Electron diffusion against coupling: how deep a short laser pulse heats a metal

A short pulse heats the electrons of a metal, and the electrons heat the lattice. Between the two steps the electrons can move, so the lattice need not be heated where the light was absorbed. The problems below find how much energy reaches the lattice at the surface, and from it the fluence that an anneal needs. Cover each solution until you have made your own prediction.

Conventions and premises

The metal fills z ≥ 0, and the beam is uniform along the surface, so all quantities depend on depth z and time t alone. F is the absorbed fluence, the absorbed energy per unit area. The optical depth δ is the depth at which the light intensity has fallen by the factor e. Electrons and lattice start at the temperature T₀, and θ(z,t) is the excess of the electron temperature over T₀.

The electron conductivity K and the coupling G are constant. G is the power per volume and per kelvin that passes from electrons to lattice. The lattice is a cold sink: its own warming is left out of the temperature difference that drives the coupling. It conducts no heat itself, and no heat leaves through the surface. The optical depth and the absorbed fraction of the light do not change with the pulse.

PROBLEM 1. The electron balance

The pulse has the time shape f(t), with ∫f dt = 1. Write the absorbed power per volume, and then the energy balance of the electrons.

Predict first: which terms move energy within the electron system, and which term takes it out?

Solution 1

The absorbed power falls with depth as exp(−z/δ). Its integral over depth and time has to be F, which fixes the prefactor:

S(z,t) = (F/δ) exp(−z/δ) f(t).

Let e be the energy density of the electrons above its value at T₀. Then

∂e/∂t = K ∂²θ/∂z² − Gθ + S.

The conduction term moves energy within the electron system. With no flux through the surface and none at great depth, its integral over z is zero. The term −Gθ takes energy out, and the lattice receives it at the rate Gθ per volume.

PROBLEM 2. Removing time

Let u(z) be the total energy per volume that the lattice receives at depth z. Find an equation for u that contains no time.

Predict first: the electrons begin and end without excess energy. What does that do to the left side of the balance when you integrate over all time?

Solution 2

The left side integrates to e(after) − e(before) = 0. This holds whatever the electron heat capacity is, and even if it depends on temperature.

On the right, K and G are constant and can be taken out of the time integrals. The received energy is

u(z) = G ∫θ dt,

so the conduction term becomes (K/G) d²u/dz². The pulse shape enters through ∫f dt = 1 and drops out. What remains is

u − L² d²u/dz² = (F/δ) exp(−z/δ), with L = √(K/G).

K has the unit W/(m K) and G the unit W/(m³ K), so L is a length. It is the coupling length. Strong conduction lengthens it, and strong coupling shortens it.

The pulse duration has disappeared from the equation. The boundary conditions are du/dz = 0 at z = 0, since no heat leaves there, and u → 0 at great depth.

PROBLEM 3. The depth profile

Solve the equation for δ ≠ L.

Predict first: the source decays over δ. Which second decay length must the solution contain?

Solution 3

Without a source, the equation u = L² d²u/dz² has the decaying solution exp(−z/L). So try

u = A exp(−z/L) + B exp(−z/δ).

Inserting the second term gives B(1 − L²/δ²) = F/δ, hence

B = Fδ/(δ² − L²).

Zero slope at the surface demands A/L + B/δ = 0, hence

A = −BL/δ = −FL/(δ² − L²).

The profile is

u(z) = F [δ exp(−z/δ) − L exp(−z/L)] / (δ² − L²).

Two checks follow. Integrating over depth turns the bracket into δ² − L², so the total is F: all the absorbed energy arrives in the lattice. Exchanging δ and L changes the sign of numerator and denominator together, so the profile is symmetric in the two lengths. From the energy profile alone one cannot tell which length belongs to the light and which to the electrons.

PROBLEM 4. The surface value

Find u(0). Show that the surface is where the lattice receives most, and treat the case δ = L.

Predict first: do the two lengths combine as a sum, as a root of squares, or does the longer one win?

Solution 4

At z = 0 the bracket is δ − L, and δ² − L² = (δ − L)(δ + L). Therefore

u(0) = F/(δ + L).

The lengths add. If L is much shorter than δ, the result tends to F/δ, the energy density that the light itself deposits at the surface. If L is much longer than δ, it tends to F/L, and the optical depth drops out.

The slope of the profile is

du/dz = F [exp(−z/L) − exp(−z/δ)] / (δ² − L²).

For δ > L the numerator is negative and the denominator positive. For δ < L both signs are reversed. In either case u falls with depth, so its largest value is at the surface.

For δ → L numerator and denominator of the profile both vanish. Differentiating each with respect to δ gives the limit

u(z) = F (1 + z/L) exp(−z/L) / (2L).

Its surface value F/(2L) agrees with F/(δ + L).

PROBLEM 5. The same result, followed in time

Now take a constant electron heat capacity C per volume. Release an energy q per area at t = 0 in a thin sheet at depth z′. How much of it does the lattice receive per volume at the surface?

Predict first: a sheet at greater depth contributes less. Over which length should its contribution decay?

Solution 5

The diffusivity of the electrons is D = K/C. The insulated surface is represented by a mirror sheet at −z′. The two sheets together give, at z = 0,

θ(0,t) = q/(C √(πDt)) × exp(−z′²/(4Dt)) × exp(−Gt/C).

The last factor is the loss to the lattice. Use the scaled time s = Gt/C and the scaled depth y = z′/L. Since Dt = L²s, the energy received at the surface is

G ∫θ dt = (q/L) J(y), with J(y) = ∫ (πs)^(−1/2) exp(−s − y²/(4s)) ds from 0 to ∞.

To find J, set s = x²:

J(y) = (2/√π) ∫ exp(−x² − y²/(4x²)) dx from 0 to ∞.

Differentiating with respect to y brings down the factor −y/(2x²). Now substitute x = y/(2v). The exponent keeps its form, and y/(2x²) dx becomes dv once the limits are put in ascending order. So dJ/dy = −J. Since J(0) = 1, it follows that J = exp(−y).

A sheet at depth z′ thus contributes (q/L) exp(−z′/L), and the coupling length is the range from which the surface collects its energy.

The light releases (F/δ) exp(−z′/δ) dz′ in each layer. Summing over the layers gives

u(0) = F/(δL) × ∫ exp(−z′/δ − z′/L) dz′ = F/(δL) × δL/(δ + L) = F/(δ + L).

A pulse of any shape is a sequence of such releases. The balance is linear here, and each release delivers the same fraction whenever it occurs. The duration therefore cancels, as in Problem 2.

PROBLEM 6. The threshold, and how cold the sink must be

An anneal succeeds when the lattice at the surface receives a fixed energy density u_th. Find the threshold fluence. Then find which pulses are compatible with the cold sink.

Predict first: can the law hold for arbitrarily long pulses?

Solution 6

Setting u(0) = u_th gives the absorbed threshold fluence

F_th = u_th (δ + L).

If the fraction A_abs of the incident light is absorbed, the incident threshold is F_th/A_abs. Both are proportional to δ + L and independent of the pulse duration, as long as the premises hold.

The cold sink restricts the duration. Let C_l be the lattice heat capacity per volume, taken as a mean over the temperature rise. The lattice at the surface ends up warmer by u(0)/C_l. The time integral of the electron excess there is u(0)/G, so its mean during a pulse of duration τ is at most u(0)/(Gτ). The ratio of the mean electron excess to the final lattice rise is therefore at most

C_l/(Gτ).

A cold sink needs a large ratio, so it requires

τ ≪ C_l/G.

Because L² = K/G, the time C_l/G equals L²C_l/K. This is also the time scale on which electrons in equilibrium with the lattice would carry its stored heat over the distance L.

A very short pulse has to meet a second condition. Integrated over depth, the electron excess starts at F/C, and the lattice rise ends at F/C_l. The sink is cold if C ≪ C_l.

So the prediction to keep is this: the threshold does not depend on duration among pulses that satisfy both conditions. The law makes no statement about longer ones.

PROBLEM 7. Bulk copper at 515 nm

Find the absorbed and the incident fluence that bring the surface lattice of a copper model from 300 K to 900 K. The pulse lasts 500 fs and arrives from vacuum at normal incidence.

The compiled Debye temperature of copper is Θ = 343 K (Wikipedia, temperature not stated). The other parameters are assumed:

– refractive index n = 1.1 and extinction coefficient κ = 2.5
– electron conductivity K = 400 W/(m K)
– coupling G = 10¹⁷ W/(m³ K)
– electron heat capacity C = 3 × 10⁵ J/(m³ K)
– atom density N = 8.5 × 10²⁸ per m³

The results are those of this model.

Predict first: which is longer here, the optical depth or the coupling length?

Solution 7

Step 1, the lengths. The field amplitude decays as exp(−2πκz/λ), and the intensity is proportional to its square. Hence

δ = λ/(4πκ) = 16.4 nm.

The coupling length is

L = √(K/G) = 63.2 nm.

The coupling length is the longer one, and the sum is δ + L = 79.6 nm.

Step 2, the energy needed. In the Debye model the thermal energy per volume of the lattice is

U(T) = 9N k_B T (T/Θ)³ ∫ x³/(eˣ − 1) dx, from 0 to Θ/T.

The difference between the two temperatures is

u_th = U(900 K) − U(300 K) = 2070 J/cm³.

Step 3, the absorbed fluence.

F_th = u_th (δ + L) = 16.5 mJ/cm².

Pause here and predict what you would have found without electron diffusion. With δ alone the estimate is u_th δ = 3.39 mJ/cm², too low for this model by the factor (δ + L)/δ = 4.86.

Step 4, the incident fluence. For normal incidence from vacuum the Fresnel formula gives the absorbed fraction

A_abs = 4n/[(n + 1)² + κ²] = 0.413.

The incident threshold is F_th/A_abs = 39.9 mJ/cm².

Step 5, the depth of the heating. Dividing the profile of Problem 3 by its surface value gives

u(z)/u(0) = [δ exp(−z/δ) − L exp(−z/L)]/(δ − L).

At z = 50 nm this is 0.596, whereas the light intensity there has fallen to 0.0474 of its value just inside the surface. The lattice is heated well below the layer that absorbs the light.

The energy received by the lattice reaches much deeper than the light intensity when both are plotted against depth, each relative to its value at the surface, just inside the metal. The lengths are held at δ = 16.4 nm and L = 63.2 nm. The intensity drops steeply from the start, whereas the lattice profile leaves the surface with zero slope and falls more slowly.

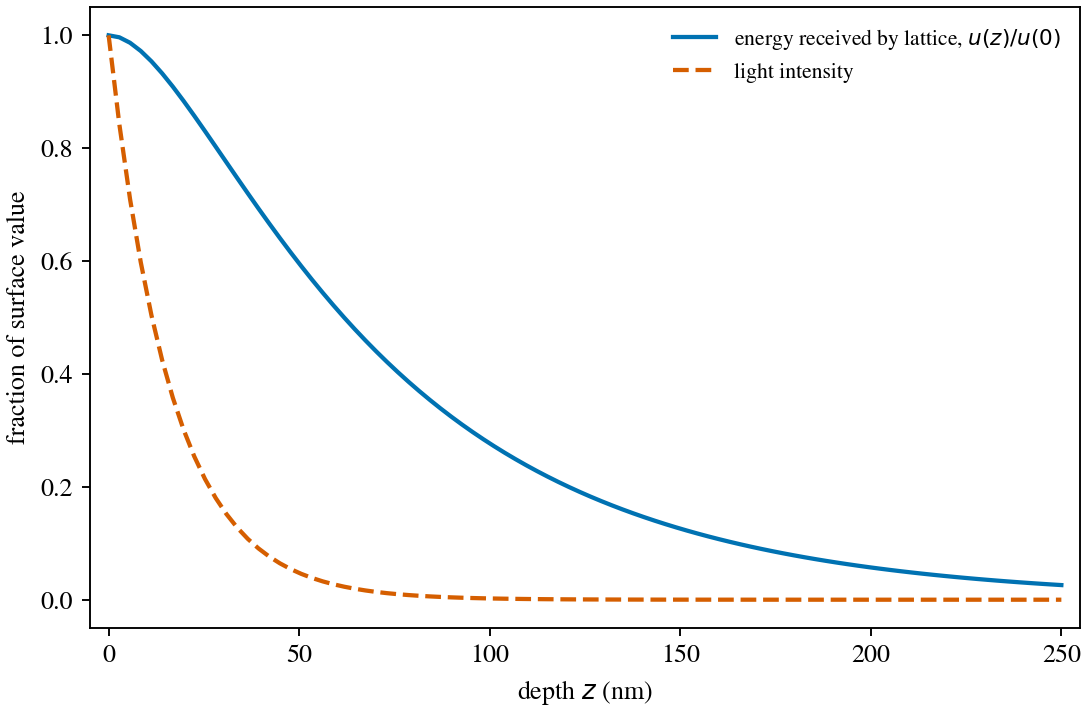

Step 6, the cold sink. The mean lattice heat capacity is C_l = u_th/(900 K − 300 K) = 3.45 × 10⁶ J/(m³ K). The limiting time is

C_l/G = 34.5 ps.

This is 68.9 times the pulse duration, and C_l/C = 11.5. The fluences above are the cold-sink values, which belong to the limit in which both ratios are large. For a pulse of 10 ns the first ratio would be 0.00345. That is below one, so the sink would not be cold and the law could not be used.

Last prediction: let G be four times as large, with all else unchanged. Does the threshold fall to one half?

L is halved, but δ stays. The absorbed threshold becomes u_th (δ + L/2) = 9.93 mJ/cm², which is 0.603 of the former value. Stronger coupling shortens the electron part of the deposition depth and leaves the optical part as it is.